ENERGY-WAVENUMBER CHARACTERISTIC OF A SIMPLE METAL

1. STATEMENT

A crystal of N identical ions of valence Z fills the volume V = NΩ0. The electrons see each ion through a weak local bare potential energy w(r), with form factor

w(q) = (1/Ω0) ∫ w(r) exp(−iq·r) d³r.

To second order in w, the structure-dependent response of the electrons contributes the band-structure energy per ion

E_bs = Σ_{G≠0} |S(G)|² F(G),   S(G) = (1/N) Σ_j exp(−iG·R_j),

F(q) = (Ω0 q²/8πe²) |w(q)|² [1/ε(q) − 1].

G runs over the reciprocal lattice, R_j are the ion positions, and ε(q) is the static dielectric function of the uniform electron gas. F is the energy-wavenumber characteristic. It depends on volume and on the ion, while S carries the arrangement of the ions. F is never positive, and at finite q it vanishes where w(q) does. For an empty core of radius rc the first node is q0 = π/(2rc).

Conventions. e² stands for the squared elementary charge divided by 4π times the vacuum permittivity. A periodic function is written f(r) = Σ_G f_G exp(iG·r). Energies are per ion unless stated otherwise.

Premises.
(a) The ions are at rest and the temperature is zero.
(b) w is spherical, local and weak enough for second-order perturbation theory from plane waves.
(c) The electrons interact through their self-consistent Hartree field. Exchange and correlation enter at most through a term that depends on volume alone.
(d) The occupied states are those of the unperturbed Fermi sphere, and sums over k with vanishing denominators are principal values.

2. PROOF

Step 1: separation of structure and ion. The total bare potential is W(r) = Σ_j w(r − R_j). Its Fourier component is

W_G = (1/NΩ0) Σ_j exp(−iG·R_j) ∫ w(r) exp(−iG·r) d³r = S(G) w(G).

The component G = 0 shifts all electrons alike and does not depend on the structure at fixed volume. It is left to the uniform part of the energy.

Step 2: response of the density. Let U_G be the self-consistent potential and E_k = ħ²k²/2m. First-order perturbation theory mixes into the plane wave k the wave k+G with amplitude U_G/(E_k − E_{k+G}). In the squared modulus, the component exp(iG·r) collects this amplitude and the conjugate amplitude for −G. Since U is real, (U_{−G})* = U_G. With two spins and f_k = 1 inside the Fermi sphere, 0 outside,

n_G = (2/V) Σ_k f_k [1/(E_k − E_{k+G}) + 1/(E_k − E_{k−G})] U_G.

Replacing k by −k shows that the two terms have equal sums. Hence

n_G = χ0(G) U_G,   χ0(G) = (4/V) Σ_k f_k/(E_k − E_{k+G}).

Step 3: evaluation of χ0. The denominator is −(ħ²/2m)(q² + 2kqμ), where μ is the cosine of the angle between k and q. Turning the sum into an integral gives

χ0(q) = −(2m/π²ħ²) ∫₀^{kF} k² dk ∫₋₁¹ dμ/(q² + 2kqμ).

The integral over μ is (1/2kq) ln|(q+2k)/(q−2k)|. With k = kF t and x = q/2kF,

χ0(q) = −(m kF/π²ħ²) L(x),   L(x) = (1/2x) ∫₀¹ t ln|(x+t)/(x−t)| dt.

Integrate by parts, with (t² − x²)/2 as the antiderivative of t. The derivative of the logarithm is 2x/(x² − t²), so the remaining integral is x, and

L(x) = 1/2 + [(1 − x²)/4x] ln|(1+x)/(1−x)|.

The integrand in the first form of L is positive for t > 0, because x + t > |x − t|. Therefore L > 0 and χ0 < 0.

Step 4: screening. Write v = 4πe²/G². The Hartree field adds v n_G to the bare potential:

U_G = W_G + v χ0 U_G,   so   U_G = W_G/ε(G),   ε = 1 − vχ0.

Inserting χ0 and the Bohr radius a0 = ħ²/(me²),

ε(q) = 1 + [4kF/(π a0 q²)] L(q/2kF).

Since L > 0, ε(q) > 1 for every finite q > 0.

Step 5: sum of one-electron energies. The second-order shift of state k is Σ_G |U_G|²/(E_k − E_{k+G}). Summed over both spins and all occupied k, this is

2 Σ_G |U_G|² Σ_k f_k/(E_k − E_{k+G}) = (V/2) Σ_{G≠0} χ0(G) |U_G|².

A second-order correction to U_G with G ≠ 0 would alter this sum at third order, so the linear result of step 4 suffices.

Step 6: removal of double counting. The sum of one-electron energies contains the electron-electron energy twice. Its part with G ≠ 0, (V/2) Σ v|n_G|², must be subtracted once. With n_G = χ0 U_G,

(V/2) Σ |U_G|² (χ0 − vχ0²) = (V/2) Σ |U_G|² χ0 ε = (V/2) Σ |W_G|² χ0/ε.

From ε = 1 − vχ0 it follows that χ0/ε = (1/v)(1/ε − 1). Dividing by N and using |W_G|² = |S(G)|² |w(G)|²,

E_bs = Σ_{G≠0} |S(G)|² (Ω0 G²/8πe²) |w(G)|² [1/ε(G) − 1].

This is the stated result.

Step 7: sign and node. The bracket is negative because ε > 1, and the other factors are not negative. So F(q) ≤ 0, with equality at finite q > 0 where w(q) = 0.

For the empty-core potential, w(r) = 0 for r < rc and −Ze²/r for r > rc. The angular integration leaves

w(q) = −(4πZe²/Ω0 q) ∫_{rc}^∞ sin(qr) dr.

The integral is defined with a factor exp(−λr), λ → 0+:

∫_{rc}^∞ exp(−λr) sin(qr) dr = exp(−λrc) [λ sin(q rc) + q cos(q rc)]/(λ² + q²) → cos(q rc)/q.

Thus w(q) = −(4πZe²/Ω0 q²) cos(q rc), and

F(q) = −(2πZ²e²/Ω0 q²) cos²(q rc) [1 − 1/ε(q)].

The nodes are the odd multiples of π/(2rc), the first being q0. Near q0, cos²(q rc) = rc²(q − q0)² to leading order, hence

F(q) ≈ −(2πZ²e² rc²/Ω0 q0²) [1 − 1/ε(q0)] (q − q0)².

The node is a maximum of F. A reciprocal-lattice vector that lies on it contributes nothing. If S(G) ≠ 0, a small change of its length in either direction, at fixed volume and fixed |S(G)|², lowers its contribution. ∎

3. APPLICATION TO THE AXIAL RATIO

The question of an anomalous c/a, posed for zinc and cadmium, is treated here for a model hexagonal close-packed (hcp) metal. No data of either element enter.

Geometry. Let γ = c/a. The cell holds two ions, so Ω0 = √3 a³γ/4. At fixed Ω0, a varies as γ^(−1/3) and c as γ^(2/3). With ions at (0, 0, 0) and (1/3, 2/3, 1/2),

G² = (2π/a)² [4(h² + hk + k²)/3 + l²/γ²],   |S|² = cos²[π(h + 2k)/3 + πl/2].

Raising γ lengthens the vectors in the basal plane and shortens those along the axis. At γ = √(8/3) the twelve nearest neighbours are equally distant; this is the ideal ratio.

Energy at fixed volume. The uniform electron terms are constant. What changes is E_bs and the electrostatic energy E_M of point ions in a uniform neutralising background. The cores are taken not to overlap.

Electrostatic energy. The lattice consists of triangular layers of area A = √3a²/2 per ion, spaced by d = c/2. Split the charge into two parts: layers of ions each neutralised by a uniform sheet, and positive uniform sheets in the uniform background. The parts do not interact, since the first has no lateral average and the second no lateral variation.

The second part has sheet charge σ = Ze/A and field 2πσ(1 − 2z/d) at height z above a sheet. Its field energy per unit area and layer is πσ²d/6, or (πd/6)(Z²e²/A) per ion.

In the first part, one layer has energy −C Z²e²/(2a) per ion. Ewald's method for a plane lattice, with splitting parameter α = √(π/A), makes the direct and reciprocal sums equal and gives

C/a = 4α/√π − 2 Σ_{R≠0} erfc(αR)/R.

Two neutral layers interact through the lateral wavevectors K ≠ 0, each with potential (2πZe/AK) exp(−K|z|) times its lateral phase factor. Let M = h² + hk + k² label a group of g_M wavevectors of equal length, K = 4π√M/(√3 a). For layers an even number of steps apart the phase factor is 1. For an odd number its average over K and −K is p_M, equal to 1 if M is divisible by 3 and −1/2 otherwise. The layers on both sides form geometric series. With X_M = Kd = 2πγ√(M/3) and 2π/(AK) = 1/(a√M),

E_M = (Z²e²/a) { −C/2 + πγ/(6√3) + Σ_M (g_M/√M) [1 + p_M exp(X_M)]/[exp(2X_M) − 1] }.

4. NUMERICAL ILLUSTRATION

The assumed parameters of the model are Z = 2, Ω0 = 15 Å³ and rc = 0.55 Å. They give

kF = (3π²Z/Ω0)^(1/3) = 1.58 Å⁻¹,   q0 = π/(2rc) = 2.86 Å⁻¹.

Compare the ideal ratio γ = 1.633 with a chosen elongated ratio γ = 1.85 at the same volume. Three groups of vectors, named by one member (h, k, l), are compared: (1, 0, 0) with six vectors of |S|² = 1/4, (0, 0, 2) with two of |S|² = 1, and (1, 0, 1) with twelve of |S|² = 3/4. Lengths are in Å⁻¹ and contributions to E_bs in meV per ion.

Group | Σ|S|² | G, ideal | energy, ideal | G, elongated | energy, elongated
(1, 0, 0) | 3/2 | 2.62 | −25.1 | 2.73 | −5.85
(0, 0, 2) | 2 | 2.78 | −2.73 | 2.56 | −59.0
(1, 0, 1) | 9 | 2.97 | −19.0 | 3.02 | −36.7

At the ideal ratio q0 lies between the lengths of (0, 0, 2) and (1, 0, 1). Elongation moves (0, 0, 2) further below the node and lowers its contribution. Together the three groups change E_bs by −55 meV per ion.

F touches zero at q0 and falls away on both sides, so elongation carries (0, 0, 2) from near the node to a much lower value of F. The curve is F(q) for Z = 2, Ω0 = 15 Å³ and rc = 0.55 Å, with the length of (0, 0, 2) marked for the ideal ratio γ = 1.633 and the elongated ratio γ = 1.85.

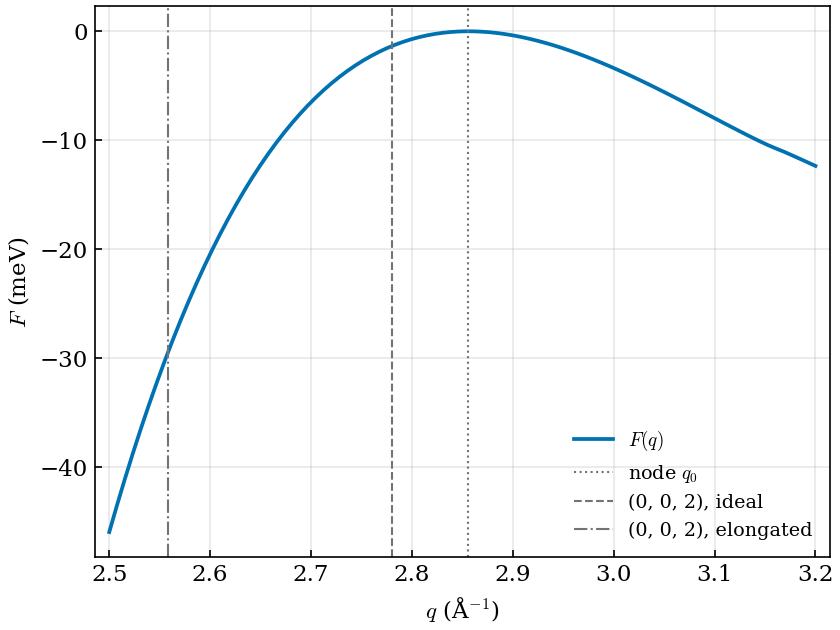

The band-structure sum is now extended to h² + hk + k² ≤ 31 and |l| ≤ 11, with the same set of indices for both ratios. The electrostatic sum runs over M = 1, 3, 4 and 7. The changes from the ideal to the elongated structure are

ΔE_bs = −52 meV per ion,
ΔE_M = 83 meV per ion,
ΔE_bs + ΔE_M = 31 meV per ion.

The band-structure energy thus repays 63 per cent of the electrostatic cost of elongation. The total change remains positive, so of the two structures compared the ideal one has the lower energy in this model. With these assumed parameters, vectors near the node of F reduce the cost of a large c/a but do not by themselves make the elongated structure the more stable one.